# Kepler period and revival time of a radial wave packet in hydrogen

**Lecturer:** Here is the problem. Treat hydrogen as a nonrelativistic, spinless electron bound to a point proton, with no external field and no radiation. At $t=0$ the atom is in a superposition of $n\mathrm{p}$ states ($\ell=1$, $m=0$),

$$|\Psi(0)\rangle=\sum_{k=-8}^{8}\sqrt{w_k}\,|k\rangle,\qquad w_k=\frac{e^{-k^2/(2\sigma^2)}}{\sum_{j=-8}^{8}e^{-j^2/(2\sigma^2)}} .$$

Here $|k\rangle$ is the normalised eigenstate with $n=n_0+k$, its radial function taken positive near the origin. The data are:

- mean principal quantum number $n_0=$ 85 and width $\sigma=$ 1.5;
- $\hbar=$ 6.58212 × 10⁻¹⁶ eV s and Hartree energy $E_h=$ 27.2114 eV;
- Bohr radius $a_0=$ 0.052918 nm and mass ratio $m_e/m_p=$ 5.4462 × 10⁻⁴.

**(a)** Find the Kepler period $T_{\rm cl}$ and the revival time $T_{\rm rev}$.

**(b)** With the energies expanded to second order in $k$, find the state at $t=(p/q)T_{\rm rev}$, for coprime positive integers $p$ and $q$.

**(c)** Compare that state with the one given by the unexpanded energies, and find the probability of return to the initial state near $T_{\rm rev}/2$.

## (a) The two times

**Student:** These are p states in a Rydberg series. Shouldn't the data include a quantum defect?

**Lecturer:** Carry one along. For core charge $Z$ in units of $e$ and a defect $\delta$ independent of $n$, the series is

$$E_n=-\frac{Z^2E_\mu}{2(n-\delta)^2},\qquad E_\mu=\frac{\mu}{m_e}E_h,\qquad \frac{\mu}{m_e}=\frac{1}{1+m_e/m_p},$$

where $\mu$ is the reduced mass. Define $\nu=n_0-\delta$. Our potential is pure Coulomb, so we shall set $Z=1$, $\delta=0$ and $\nu=n_0$.

Drop the overall phase $e^{-iE_{n_0}t/\hbar}$. The state at time $t$ is then

$$|\Psi(t)\rangle=\sum_k\sqrt{w_k}\,e^{-i\theta_k(t)}|k\rangle,\qquad \theta_k=\frac{Z^2E_\mu t}{2\hbar}\left[\frac1{\nu^2}-\frac1{(\nu+k)^2}\right].$$

Now expand in $x=k/\nu$.

**Student:** I object. A small error in an energy becomes a large error in a phase if I wait long enough.

**Lecturer:** Then keep the remainder. Putting the terms over a common denominator verifies the identity

$$\frac12\left[1-\frac1{(1+x)^2}\right]=x-\frac32x^2+\frac{x^3(4+3x)}{2(1+x)^2}.$$

Multiply it by $Z^2E_\mu t/(\hbar\nu^2)$ and write $\tau=\hbar/E_\mu$:

$$\theta_k=2\pi k\frac{t}{T_{\rm cl}}-2\pi k^2\frac{t}{T_{\rm rev}}+\varepsilon_k(t).$$

The linear and quadratic terms define the two times,

$$\boxed{T_{\rm cl}=\frac{2\pi\nu^3}{Z^2}\,\tau,\qquad T_{\rm rev}=\frac{4\pi\nu^4}{3Z^2}\,\tau=\frac{2\nu}{3}\,T_{\rm cl}}$$

and the remainder is

$$\varepsilon_k(t)=\pi\,\frac{t}{T_{\rm cl}}\,\frac{k^3(4\nu+3k)}{\nu(\nu+k)^2}.$$

With our data, $E_\mu=$ 27.1966 eV and $\tau=$ 2.4202 × 10⁻¹⁷ s. Therefore

$T_{\rm cl}=2\pi\times$ 614125 $\times$ 2.4202 × 10⁻¹⁷ s $=$ 93.39 ps,

$T_{\rm rev}=$ 56.67 $\times$ 93.39 ps $=$ 5.292 ns.

**Student:** Why name it after Kepler? Every component has the same angular factor $Y_{10}$, so nothing travels round the nucleus.

**Lecturer:** The motion is radial, so compare it with the classical time from one inner turning point to the next. In the potential $-\kappa/r$, with $\kappa=Ze^2/(4\pi\epsilon_0)$, a bound orbit of energy $E$ has semimajor axis $a=\kappa/(2|E|)$. Kepler's third law gives its period as $2\pi\sqrt{\mu a^3/\kappa}$, independent of the angular momentum.

Put $a_\mu=a_0m_e/\mu$, so that $\kappa=ZE_\mu a_\mu$ and $E_\mu=\hbar^2/(\mu a_\mu^2)$. At $E=E_{n_0}$ we have $a=\nu^2a_\mu/Z$, here 382.5 nm, and

$$2\pi\sqrt{\frac{\mu a^3}{\kappa}}=\frac{2\pi\nu^3}{Z^2}\sqrt{\frac{\mu a_\mu^2}{E_\mu}}=\frac{2\pi\nu^3}{Z^2}\,\frac{\hbar}{E_\mu}=T_{\rm cl}.$$

## (b) Revivals and fractional revivals

**Student:** If the motion is periodic, what is left to revive?

**Lecturer:** The periodic object is the packet built from the linear phase alone,

$$|\Psi_{\rm cl}(t)\rangle=\sum_k\sqrt{w_k}\,e^{-2\pi ikt/T_{\rm cl}}|k\rangle .$$

The full state drifts away from it. Its return probability,

$$P(t)=|\langle\Psi(0)|\Psi(t)\rangle|^2=\Big|\sum_kw_k\,e^{-i\theta_k(t)}\Big|^2,$$

is 0.894 after one period and has fallen to 0.370 after five. To follow this, keep the quadratic phase as well:

$$|\Psi_2(t)\rangle=\sum_k\sqrt{w_k}\,e^{-2\pi ikt/T_{\rm cl}}\,e^{2\pi ik^2t/T_{\rm rev}}|k\rangle .$$

At $t=T_{\rm rev}$ the extra factor is $e^{2\pi ik^2}=1$, so $\Psi_2$ coincides with $\Psi_{\rm cl}$ again. That is the revival.

**Student:** Then halfway there it should be thoroughly scrambled. The factor $e^{i\pi k^2}$ reverses the sign of every second component.

**Lecturer:** But $k^2$ and $k$ have the same parity, so $e^{i\pi k^2}=e^{-i\pi k}$. That phase is linear in $k$, and it amounts to advancing the time by $T_{\rm cl}/2$:

$$|\Psi_2(T_{\rm rev}/2)\rangle=|\Psi_{\rm cl}(T_{\rm rev}/2+T_{\rm cl}/2)\rangle .$$

At $T_{\rm rev}/2=$ 2.646 ns the packet has re-formed, shifted by half an orbit.

**Student:** That parity trick won't work at a third of $T_{\rm rev}$.

**Lecturer:** Periodicity replaces it. At $t=(p/q)T_{\rm rev}$ the factor $e^{2\pi ipk^2/q}$ is unchanged by $k\to k+q$, so it has a finite Fourier series,

$$e^{2\pi ipk^2/q}=\sum_{s=0}^{q-1}b_s\,e^{-2\pi isk/q},\qquad b_s=\frac1q\sum_{j=0}^{q-1}e^{2\pi i(pj^2+sj)/q}.$$

The coefficients are Gauss sums. Each term of the series is a time shift, hence

$$\boxed{|\Psi_2(t)\rangle=\sum_{s=0}^{q-1}b_s\,|\Psi_{\rm cl}(t+sT_{\rm cl}/q)\rangle,\qquad t=\frac pq\,T_{\rm rev}.}$$

**Student:** That predicts $q$ copies, yet for $q=2$ you just found one.

**Lecturer:** Some coefficients vanish. In $b_sb_s^*$, call the two summation indexes $j+d$ and $j$:

$$|b_s|^2=\frac1{q^2}\sum_{d=0}^{q-1}e^{2\pi i(pd^2+sd)/q}\sum_{j=0}^{q-1}e^{4\pi ipdj/q}.$$

Because $p$ and $q$ are coprime, the inner sum equals $q$ when $q$ divides $2d$ and is zero otherwise. For odd $q$ this leaves $d=0$. For even $q$ it leaves $d=0$ and $d=q/2$. Thus

$$|b_s|^2=\frac1q\quad(q\text{ odd}),\qquad |b_s|^2=\frac{1+(-1)^{s+pq/2}}{q}\quad(q\text{ even}).$$

Odd $q$ gives $q$ copies spaced by $T_{\rm cl}/q$. Even $q$ gives $q/2$ copies spaced by $2T_{\rm cl}/q$. At $T_{\rm rev}/4$, for example, there are two, with $b_0=(1+i)/2$ and $b_2=(1-i)/2$.

**Student:** Are the copies distinct states, though?

**Lecturer:** Two copies separated by a time $\Delta$ have the squared overlap $\big|\sum_kw_ke^{-2\pi ik\Delta/T_{\rm cl}}\big|^2$. For our weights it is 9.1 × 10⁻¹⁰ at $\Delta=T_{\rm cl}/2$ and 5.2 × 10⁻⁵ at $\Delta=T_{\rm cl}/3$, so these copies are nearly orthogonal.

## (c) The remainder and the return probability

**Student:** You still owe me the remainder, which grows in proportion to $t$.

**Lecturer:** The components of $\Psi$ and $\Psi_2$ differ by the factors $e^{-i\varepsilon_k}$, so the squared overlap of the two states is

$$F(t)=|\langle\Psi_2(t)|\Psi(t)\rangle|^2=\Big|\sum_kw_k\,e^{-i\varepsilon_k(t)}\Big|^2 .$$

Carrying out the sum gives:

| Time | $t$ (ns) | Copies in $\Psi_2$ | $F$ |
|---|---|---|---|
| $T_{\rm rev}/4$ | 1.32 | 2 | 0.923 |
| $T_{\rm rev}/3$ | 1.76 | 3 | 0.883 |
| $T_{\rm rev}/2$ | 2.65 | 1 | 0.805 |
| $T_{\rm rev}$ | 5.29 | 1 | 0.633 |

The overlap decreases down the table. For this packet, the state at $T_{\rm rev}/2$ is closer to a single undispersed copy than the state at $T_{\rm rev}$.

**Student:** Then $P(T_{\rm rev}/2)$ should be close to 0.805. But the sum for $P$ gives me 0.212.

**Lecturer:** $F$ compares the state with the shifted copy, whereas $P$ compares it with the starting state. Here $T_{\rm rev}/2=$ 28.33 $T_{\rm cl}$. Adding the half-orbit shift gives 28.83 periods, which is one sixth of a period short of a whole number. So look at

$t_*=T_{\rm rev}/2+T_{\rm cl}/6=$ 28.5 $T_{\rm cl}=$ 2.662 ns.

Since $t_*/T_{\rm cl}$ is a half-integer, the linear phase is $\pi k$ modulo $2\pi$. The quadratic phase is $-\pi k^2-\pi k^2/(2\nu)$, and $k-k^2$ is even, which leaves

$$\theta_k(t_*)\equiv-\frac{\pi k^2}{2\nu}+\varepsilon_k(t_*)\pmod{2\pi}.$$

This gives $P(t_*)=$ 0.803. Half a period earlier, after 28 whole Kepler periods, $P$ is 6.4 × 10⁻⁵.

The return probability is plotted between 28 and 29 Kepler periods, for $n_0=$ 85 and $\sigma=$ 1.5, with the unexpanded energies ($\Psi$) and with the second-order ones ($\Psi_2$). Both curves nearly vanish at the whole periods, and $T_{\rm rev}/2$ lies on the rising flank of the peak between them. The second-order curve reaches almost 1 at $t_*$, while the remainder $\varepsilon_k$ lowers the full peak and moves it slightly earlier.

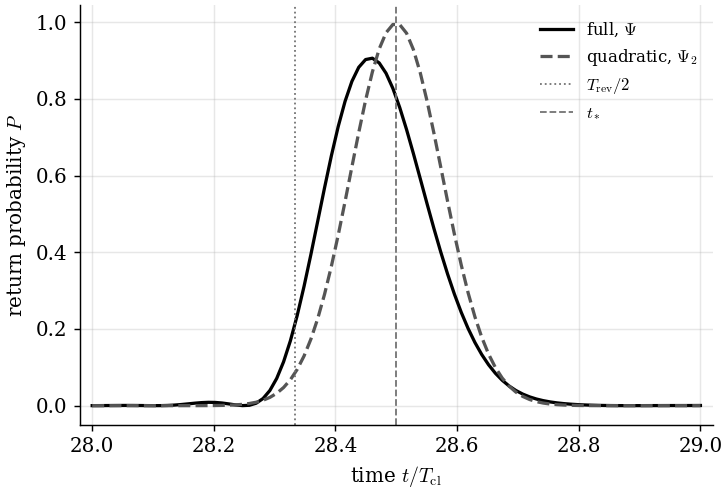

**Student:** So the first return comes after one whole period of 93.39 ps, but near $T_{\rm rev}/2$ the strong return comes at a half-integer number of periods.

**Lecturer:** Yes. That displacement is the half-orbit shift produced by the factor $e^{i\pi k^2}$, at half the revival time $T_{\rm rev}=$ 5.292 ns.